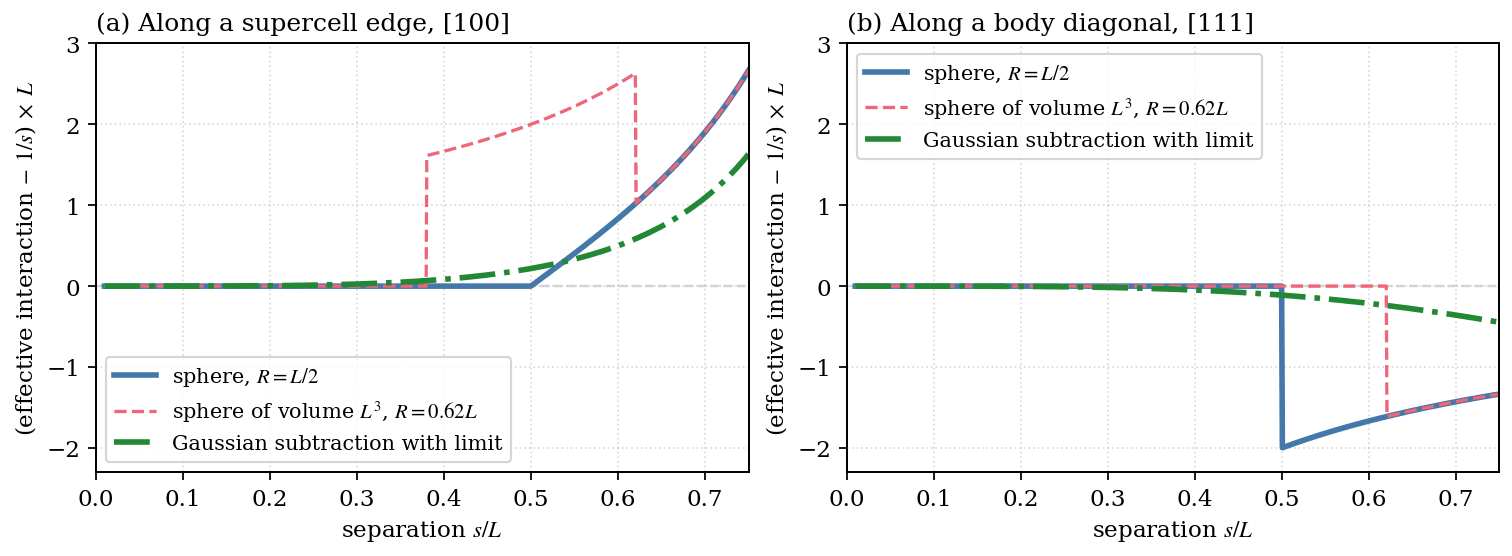

In a crystal calculation on a finite $k$ mesh, everything repeats in a cubic supercell of edge $L$. An electron should interact with charge at separation $s$ as $1/s$ (atomic units), but it may also feel that charge's periodic copies. The curves show the resulting error.

Start with a sphere: interactions count fully inside radius $R$ and vanish outside. Along an edge, the nearest copy sits at $L-s$. For the dashed curve in (a), this copy enters at $s=L-R=0.38L$, adding $1/R\approx1.6/L$. At $s=R$ the original leaves, removing the same amount. Hence two equal steps, up and down.

With $R=L/2$, both events coincide and the steps cancel, leaving only the blue kink. Along the diagonal in (b), no copy comes close enough to replace the lost original, so each sphere's curve simply drops.

The Gaussian method keeps all copies, with a neutralizing background, and removes the constant and $s^2$ errors. The cubic arrangement of copies leaves an error starting at $s^4$, with opposite signs in (a) and (b).

So the smaller sphere is exact furthest out along the edge, and the larger one along the diagonal. Further out, green wins: find where it passes below blue in (a).